# Löwdin partitioning and the Schur complement

## The general result

### 1. At "write the Hamiltonian in blocks"

Let $H$ be a Hermitian operator on a space of finite dimension $p+q$. Let $P$ be an orthogonal projector of rank $p$ and $Q=1-P$ its complement, of rank $q$. In an orthonormal basis whose first $p$ vectors span the range of $P$,

$$H=\begin{pmatrix}H_{PP}&H_{PQ}\\H_{QP}&H_{QQ}\end{pmatrix},\qquad \psi=\begin{pmatrix}\psi_P\\ \psi_Q\end{pmatrix},$$

where the columns $\psi_P$ and $\psi_Q$ hold the components of $P\psi$ and $Q\psi$. The diagonal blocks are Hermitian, and $H_{QP}=H_{PQ}^\dagger$. A number added to a matrix stands for that number times the unit matrix of the same size, and the norm of a matrix is its largest singular value. No premise is made about the size of $H_{PQ}$.

Because the basis is orthonormal, the energy enters the diagonal blocks of $E-H$ and stays out of the others. The equation $(E-H)\psi=0$ is therefore the pair

$$(E-H_{PP})\,\psi_P-H_{PQ}\,\psi_Q=0, \tag{1}$$

$$-H_{QP}\,\psi_P+(E-H_{QQ})\,\psi_Q=0. \tag{2}$$

### 2. At "eliminate the Q components"

The step needs one further premise: **$E$ is not an eigenvalue of $H_{QQ}$.** Then the $q\times q$ matrix

$$g(E)=(E-H_{QQ})^{-1}$$

exists. The inverse is taken within the range of $Q$, since on the full space $Q(E-H)Q$ annihilates every vector in the range of $P$ and has no inverse. Multiplying (2) from the left by $g$ gives

$$\boxed{\psi_Q=(E-H_{QQ})^{-1}H_{QP}\,\psi_P.} \tag{3}$$

Inserting (3) in (1) gives $(E-H_{PP}-H_{PQ}\,g\,H_{QP})\psi_P=0$, that is,

$$\boxed{H_{\rm eff}(E)\,\psi_P=E\,\psi_P,\qquad H_{\rm eff}(E)=H_{PP}+H_{PQ}(E-H_{QQ})^{-1}H_{QP}.} \tag{4}$$

For real $E$ the matrix $g$ is Hermitian, and so is $H_{\rm eff}(E)$. The energy in the argument of $H_{\rm eff}$ is the same as the eigenvalue on the right, so (4) is nonlinear in $E$.

### 3. At "the two problems are equivalent"

Equivalence requires both directions. Let $\psi\neq0$ solve the full problem at an allowed $E$. If $\psi_P$ vanished, (3) would make $\psi_Q$ vanish too. Hence $\psi_P\neq0$, and it solves (4).

Conversely, take any column $\chi$ with $p$ entries and supply its $Q$ part by (3). Block multiplication gives

$$(E-H)\begin{pmatrix}\chi\\ gH_{QP}\chi\end{pmatrix}=\begin{pmatrix}[E-H_{\rm eff}(E)]\,\chi\\0\end{pmatrix}.$$

A solution of (4) thus yields an eigenvector of $H$. The two maps are linear and undo each other, so the null spaces of $E-H$ and $E-H_{\rm eff}(E)$ have the same dimension. The elimination preserves degeneracies as well as energies.

### 4. At "the determinant factorises"

The matrix

$$S(E)=E-H_{PP}-H_{PQ}\,g\,H_{QP}=E-H_{\rm eff}(E)$$

is called the Schur complement of the block $E-H_{QQ}$ in $E-H$. With it the elimination becomes a product of three matrices:

$$E-H=\begin{pmatrix}1&-H_{PQ}\,g\\0&1\end{pmatrix}\begin{pmatrix}S&0\\0&E-H_{QQ}\end{pmatrix}\begin{pmatrix}1&0\\-gH_{QP}&1\end{pmatrix}. \tag{5}$$

To verify it, multiply the last two factors. Their product has the upper block row $(S,\;0)$ and the lower block row $(-H_{QP},\;E-H_{QQ})$. The first factor keeps the lower row and adds $-H_{PQ}\,g$ times it to the upper one. The upper row becomes $(S+H_{PQ}\,gH_{QP},\;-H_{PQ})$, which equals $(E-H_{PP},\;-H_{PQ})$ as required.

The outer factors are triangular with ones on the diagonal, so each has determinant 1. The middle factor is block diagonal. The product rule for determinants gives

$$\boxed{\det(E-H)=\det(E-H_{QQ})\,\det\big(E-H_{\rm eff}(E)\big).} \tag{6}$$

No factors were commuted and $E$ was not taken to be an eigenvalue of $H$, so (6) holds for every complex $E$ outside the spectrum of $H_{QQ}$. It shows that $\det S$ is a polynomial of degree $p+q$ divided by one of degree $q$. This is how a $p\times p$ problem can have as many as $p+q$ roots.

### 5. At "project the resolvent"

Let $E$ lie outside the spectra of both $H$ and $H_{QQ}$, so that $S$ is invertible by (6). Each triangular factor in (5) is inverted by changing the sign of its off-diagonal block. Multiplying the three inverses in reverse order gives

$$(E-H)^{-1}=\begin{pmatrix}S^{-1}&S^{-1}H_{PQ}\,g\\ gH_{QP}S^{-1}&\;g+gH_{QP}S^{-1}H_{PQ}\,g\end{pmatrix}. \tag{7}$$

The $PP$ block of the full resolvent is therefore $[E-H_{\rm eff}(E)]^{-1}$. Projecting before inverting would give $(E-H_{PP})^{-1}$. The term $H_{PQ}\,gH_{QP}$ accounts for the difference between these two orders of operation.

### 6. At "the excluded energies"

A zero of the first factor in (6) need not be an eigenvalue of $H$, because the second factor can have a pole there. Let $H_{QQ}u_j=\varepsilon_ju_j$ with orthonormal $u_j$, and put $w_j=H_{PQ}u_j$. The spectral decomposition of $g$ gives

$$H_{\rm eff}(E)=H_{PP}+\sum_{j=1}^{q}\frac{w_jw_j^\dagger}{E-\varepsilon_j}.$$

Suppose that $\varepsilon_1$ is nondegenerate, and write $S=K(E)-w_1w_1^\dagger/(E-\varepsilon_1)$, where $K$ is regular at $\varepsilon_1$. The matrix determinant lemma, valid for any square $K$, gives

$$\det S=\det K-\frac{w_1^\dagger\,(\operatorname{adj}K)\,w_1}{E-\varepsilon_1},$$

where $\operatorname{adj}K$ is the transposed matrix of cofactors. Multiply by $\prod_j(E-\varepsilon_j)$ and let $E\to\varepsilon_1$. The left side of (6) is a polynomial and hence continuous, so

$$\det(\varepsilon_1-H)=-\,w_1^\dagger\,[\operatorname{adj}K(\varepsilon_1)]\,w_1\prod_{j\neq1}(\varepsilon_1-\varepsilon_j). \tag{8}$$

Thus $\varepsilon_1$ is an eigenvalue of $H$ if and only if the quadratic form in (8) vanishes. One way for this to happen is $w_1=0$. The vector with $\psi_P=0$ and $\psi_Q=u_1$ is then an eigenvector of $H$ that contributes nothing to $H_{\rm eff}$, and its energy appears in (6) through the first factor.

### 7. At "normalise the state"

Let $E$ be real. Differentiating $(E-H_{QQ})\,g=1$ gives $g'=-g^2$, where the prime means $d/dE$. Hence

$$H_{\rm eff}'(E)=-H_{PQ}\,g^2H_{QP}=-(gH_{QP})^\dagger(gH_{QP}), \tag{9}$$

which is negative semidefinite. Comparison with (3) shows that $\psi_Q^\dagger\psi_Q=-\psi_P^\dagger H_{\rm eff}'\psi_P$. For a solution $\chi$ of (4) with $\chi^\dagger\chi=1$, the fraction of the full state that lies in the range of $P$ is therefore

$$Z=\frac{\psi_P^\dagger\psi_P}{\psi^\dagger\psi}=\frac{1}{1-\chi^\dagger H_{\rm eff}'(E)\,\chi},\qquad 0<Z\le1. \tag{10}$$

The normalised eigenvector of $H$ has $\psi_P=\sqrt Z\,\chi$. If $\chi$ belongs to a nondegenerate eigenvalue $\lambda(E)$ of $H_{\rm eff}(E)$, the Hellmann–Feynman theorem gives $\lambda'=\chi^\dagger H_{\rm eff}'\chi$, so that $Z=1/(1-\lambda')$ at the root. The slope of the effective eigenvalue measures the weight of the eliminated components.

### 8. At "the projected states"

Two solutions with different real energies $E_a$ and $E_b$ are eigenvectors of two different matrices, $H_{\rm eff}(E_a)$ and $H_{\rm eff}(E_b)$. The orthogonality theorem applies to the full vectors, for which it reads $\psi_{aP}^\dagger\psi_{bP}+\psi_{aQ}^\dagger\psi_{bQ}=0$. Insert (3) and use the resolvent identity $g(E_a)-g(E_b)=(E_b-E_a)\,g(E_a)\,g(E_b)$. The result is

$$\psi_{aP}^\dagger\psi_{bP}=\psi_{aP}^\dagger\,\frac{H_{\rm eff}(E_a)-H_{\rm eff}(E_b)}{E_a-E_b}\,\psi_{bP}.$$

The projected states can thus overlap, by an amount set by the energy dependence of $H_{\rm eff}$. Their weights obey a sum rule. The trace of $P$ in a complete orthonormal set of eigenvectors of $H$ gives $\sum_aZ_a=p$, with $Z_a=\psi_a^\dagger P\psi_a$ and states at excluded energies included.

### 9. At "solve self-consistently"

Take a real interval that contains no $\varepsilon_j$, and order the eigenvalues of $H_{\rm eff}(E)$ by size at each $E$. By (9) and the min–max theorem, each ordered eigenvalue $\lambda(E)$ is continuous and non-increasing there. The function $f(E)=E-\lambda(E)$ is then strictly increasing, so each branch has at most one root in the interval.

Choose $E_0$ in the interval, put $E_1=\lambda(E_0)$, and suppose that $E_1$ lies in the interval too. If $E_1>E_0$, then

$$f(E_0)=E_0-E_1<0,\qquad f(E_1)=\lambda(E_0)-\lambda(E_1)\ge0.$$

If $E_1<E_0$, both inequalities are reversed. By the intermediate value theorem, a root lies between $E_0$ and $E_1$. Consecutive terms of the iteration $E_{n+1}=\lambda(E_n)$ therefore bracket an eigenvalue of $H$ as long as they stay in the interval.

Near a nondegenerate root, each step multiplies the error, to first order, by $\lambda'=1-1/Z$. The root attracts the iteration if $Z>1/2$ and repels it if $Z<1/2$.

### 10. At "expand the denominator"

Put $p=1$ and $H=H_0+V$. Let $H_0$ have orthonormal eigenvectors $|m\rangle$ with energies $e_m$, and let $P=|0\rangle\langle0|$. For $E$ different from every $e_m$ with $m\neq0$, let $g_0$ be the diagonal matrix with entries $1/(E-e_m)$ on the range of $Q$. Then $E-H_{QQ}=g_0^{-1}(1-g_0V_{QQ})$. If $\|g_0V_{QQ}\|<1$, the geometric series converges and $g=g_0+g_0V_{QQ}\,g_0+\cdots$. Equation (4) becomes the Brillouin–Wigner series

$$E=e_0+V_{00}+\sum_{m\neq0}\frac{V_{0m}V_{m0}}{E-e_m}+\sum_{m,l\neq0}\frac{V_{0m}V_{ml}V_{l0}}{(E-e_m)(E-e_l)}+\cdots.$$

At fixed $E$, this sufficient condition for convergence restricts the coupling within the eliminated space and places no bound on $H_{PQ}$.

### 11. At "replace E by a constant"

Choose the zero of energy so that $H_{QQ}$ is invertible, and let $\delta=\min_j|\varepsilon_j|$. The identity

$$g(E)=-H_{QQ}^{-1}-E\,H_{QQ}^{-2}+E^2H_{QQ}^{-2}\,g(E)$$

is verified by multiplying through by $E-H_{QQ}$. It splits the effective Hamiltonian into

$$H_{\rm eff}(E)=H_{\rm eff}(0)-E\,M+R(E),\qquad M=H_{PQ}H_{QQ}^{-2}H_{QP}, \tag{11}$$

with $R=E^2H_{PQ}H_{QQ}^{-2}\,g\,H_{QP}$. For $|E|<\delta$ we have $\|g\|\le1/(\delta-|E|)$, and hence

$$\|R\|\le\frac{E^2\,\|H_{PQ}\|^2}{\delta^2\,(\delta-|E|)}.$$

Keeping the first term of (11) defines the *static* approximation. Keeping the first two defines the *linearised* approximation,

$$H_{\rm eff}(0)\,\chi=E\,(1+M)\,\chi. \tag{12}$$

The matrix $1+M$ equals $1-H_{\rm eff}'(0)$, so it is the norm correction of (10) evaluated at zero energy.

## Removing the dimer sites of a Bernal bilayer

### 12. At "four sites per cell"

The model consists of two honeycomb layers with sublattices $A_1,B_1$ and $A_2,B_2$. Each site carries one orbital, the orbitals are orthonormal, and all site energies are zero. In Bernal stacking $A_2$ lies directly above $B_1$. These are the dimer sites, and the model's single interlayer element $\gamma_1>0$ joins them.

For one valley and one spin, each layer is taken to have a Dirac Hamiltonian with velocity $v$. With the wave vector measured from the valley centre, define

$$\kappa=\hbar v\,(k_x+ik_y)=s\,e^{i\varphi},\qquad s=\hbar vk.$$

Let $P$ keep the non-dimer sites. In the order $(A_1,B_2,B_1,A_2)$ the Hamiltonian is

$$H=\begin{pmatrix}0&0&\kappa^*&0\\0&0&0&\kappa\\ \kappa&0&0&\gamma_1\\0&\kappa^*&\gamma_1&0\end{pmatrix}.$$

Thus $H_{PP}=0$, $H_{PQ}=\operatorname{diag}(\kappa^*,\kappa)$ and $H_{QP}=\operatorname{diag}(\kappa,\kappa^*)$. The block $H_{QQ}$ has eigenvalues $\sigma\gamma_1$ and eigenvectors $u_\sigma=(1,\sigma)^T/\sqrt2$, with $\sigma=\pm1$. The excluded energies are $\pm\gamma_1$.

### 13. At "remove the dimer sites"

Inverting the $2\times2$ block and multiplying by the two diagonal couplings gives

$$g=\frac{1}{E^2-\gamma_1^2}\begin{pmatrix}E&\gamma_1\\ \gamma_1&E\end{pmatrix},\qquad H_{\rm eff}(E)=\frac{1}{E^2-\gamma_1^2}\begin{pmatrix}s^2E&\gamma_1\kappa^{*2}\\ \gamma_1\kappa^2&s^2E\end{pmatrix}. \tag{13}$$

The off-diagonal element contains $\kappa$ twice, once for each intralayer step of the path $A_1\to B_1\to A_2\to B_2$.

For $s>0$, put $\chi_\sigma=(e^{-i\varphi},\,\sigma e^{i\varphi})^T/\sqrt2$. Direct multiplication gives $H_{QP}\chi_\sigma=s\,u_\sigma$ and $H_{PQ}u_\sigma=s\,\chi_\sigma$, while $g\,u_\sigma=u_\sigma/(E-\sigma\gamma_1)$. So $\chi_\sigma$ is an eigenvector of $H_{\rm eff}(E)$ at every allowed $E$. Its eigenvalue and its dimer part from (3) are

$$\lambda_\sigma(E)=\frac{s^2}{E-\sigma\gamma_1},\qquad \psi_Q=\frac{s}{E-\sigma\gamma_1}\,u_\sigma. \tag{14}$$

Equation (6) now reads

$$\det(E-H)=(E^2-\gamma_1^2)(E-\lambda_+)(E-\lambda_-)=(E^2-\gamma_1E-s^2)(E^2+\gamma_1E-s^2). \tag{15}$$

The two poles have cancelled the two zeros of the first factor. By continuity, the polynomial on the right also holds at $E=\pm\gamma_1$, where it equals $-s^2(2\gamma_1^2-s^2)$. An excluded energy is therefore an eigenvalue in two cases. At $s=0$ the dimer sites decouple, and at $s=\sqrt2\,\gamma_1$ the quadratic form in (8) vanishes although the coupling does not.

### 14. At "four bands from a two-by-two matrix"

Take $0<s<\gamma_1$ from here on. The condition $E=\lambda_\sigma(E)$ is the quadratic $E(E-\sigma\gamma_1)=s^2$. Define

$$E_c=\sqrt{\frac{\gamma_1^2}{4}+s^2}-\frac{\gamma_1}{2}. \tag{16}$$

The branch $\sigma=-1$ has the roots $E_c$ and $-\gamma_1-E_c$. The branch $\sigma=+1$ has the roots $-E_c$ and $\gamma_1+E_c$. At a root, $\lambda_\sigma'=-s^2/(E-\sigma\gamma_1)^2=-E/(E-\sigma\gamma_1)$, so (10) gives the non-dimer weight

$$Z=\frac{E-\sigma\gamma_1}{2E-\sigma\gamma_1}. \tag{17}$$

The two roots $E_a,E_b$ of one branch share the same projected vector $\chi_\sigma$. They satisfy $E_a+E_b=\sigma\gamma_1$ and $E_aE_b=-s^2$, whence $(E_a-\sigma\gamma_1)(E_b-\sigma\gamma_1)=-s^2$. By (14) their dimer parts have the overlap $-1$, which cancels the overlap $+1$ of their non-dimer parts. Their weights (17) add to 1, so the four weights add to $p=2$.

### 15. At "the bands are parabolic"

Setting $E=0$ in (13) gives the static Hamiltonian, and (11) gives the norm correction:

$$H_{\rm eff}(0)=-\frac{1}{\gamma_1}\begin{pmatrix}0&\kappa^{*2}\\ \kappa^2&0\end{pmatrix},\qquad M=\frac{s^2}{\gamma_1^2}.$$

The positive static eigenvalue and the positive root of (12) are

$$E_{\rm stat}=\frac{s^2}{\gamma_1}=\frac{\hbar^2k^2}{2m^*},\qquad m^*=\frac{\gamma_1}{2v^2},\qquad E_{\rm lin}=\frac{s^2\gamma_1}{\gamma_1^2+s^2}.$$

To find their errors, put $y=E_c/\gamma_1$. The quadratic for $E_c$ becomes $s^2/\gamma_1^2=y(1+y)$, and substitution gives

$$\frac{E_{\rm stat}}{E_c}-1=y,\qquad \frac{E_{\rm lin}}{E_c}-1=-\frac{y^2}{1+y+y^2}. \tag{18}$$

The relative error of the parabola is thus the band energy divided by $\gamma_1$. Moreover, $E_{\rm stat}=\lambda_-(0)$ and $E_{\rm lin}=\lambda_-(E_{\rm stat})$. The two approximations are the first two iterates of comment 9 started from zero. Both lie between the poles because $s<\gamma_1$, and they bracket $E_c$, as the signs in (18) confirm.

### 16. At "put in numbers"

Assume the model parameters $\gamma_1$ = 0.4 eV and $v$ = 1.0 × 10⁶ m/s; the values below belong to this model. Take $k$ = 0.3 nm⁻¹ along $x$, so that $\varphi=0$ and $s$ = 197.5 meV. Equations (16) and (17) give the following energies and weights. Direct diagonalisation of the $4\times4$ matrix gives the same values.

| Root | $\sigma$ | Energy (meV) | Non-dimer weight $Z$ |
|---|---|---|---|
| $\gamma_1+E_c$ | $+1$ | 481.05 | 0.144 |
| $E_c$ | $-1$ | 81.05 | 0.856 |
| $-E_c$ | $+1$ | -81.05 | 0.856 |
| $-\gamma_1-E_c$ | $-1$ | -481.05 | 0.144 |

At the trial energy $E$ = 0.1 eV, which is not an eigenvalue, the factors in (6) are $\det(E-H_{QQ})$ = −0.150 eV² and $\det(E-H_{\rm eff})$ = 0.00506 eV². Their product is −7.59 × 10⁻⁴ eV⁴, and the $4\times4$ determinant evaluated directly is −7.59 × 10⁻⁴ eV⁴.

The static approximation has the mass $m^*$ = 0.0352 $m_e$, with $m_e$ the free-electron mass. It gives $E_{\rm stat}$ = 97.48 meV, which is 20.3 % above $E_c$. The linearised approximation gives $E_{\rm lin}$ = 78.38 meV, which is 3.30 % below it. The next two iterates are 81.51 meV and 80.98 meV. They again lie on opposite sides of $E_c$, and since $Z>1/2$ the root attracts the iteration, with the limiting error ratio $1-1/Z$ = −0.168.

The band energy $E_c$ is plotted against $k$ together with its two approximations, for $\gamma_1$ = 0.4 eV and $v$ = 1.0 × 10⁶ m/s, over a range in which $s<\gamma_1$; the vertical line marks $k$ = 0.3 nm⁻¹. The three curves merge at small $k$, and elsewhere the parabola $E_{\rm stat}$ lies above $E_c$ and $E_{\rm lin}$ below it. The linearised curve follows the band further, because its relative error in (18) is of second order in $E_c/\gamma_1$, while that of the parabola is of first order.

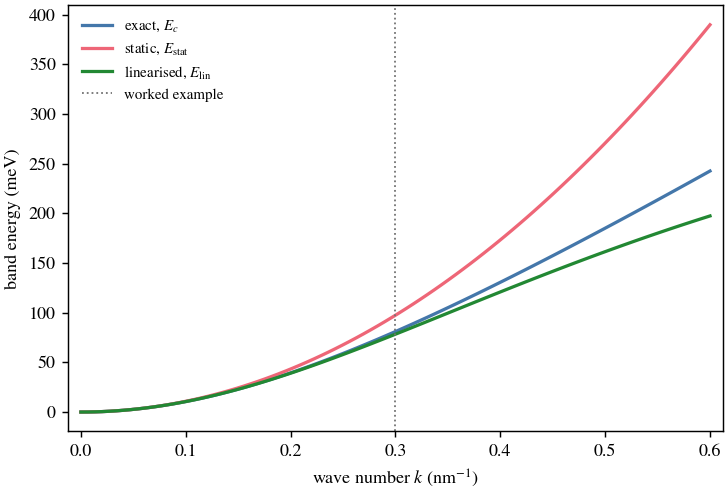

In the state at $E_c$, equation (14) makes the amplitude on each dimer site 0.410 times that on the non-dimer site of the same layer. The eliminated sites therefore carry $1-Z$ = 14.4 % of the probability.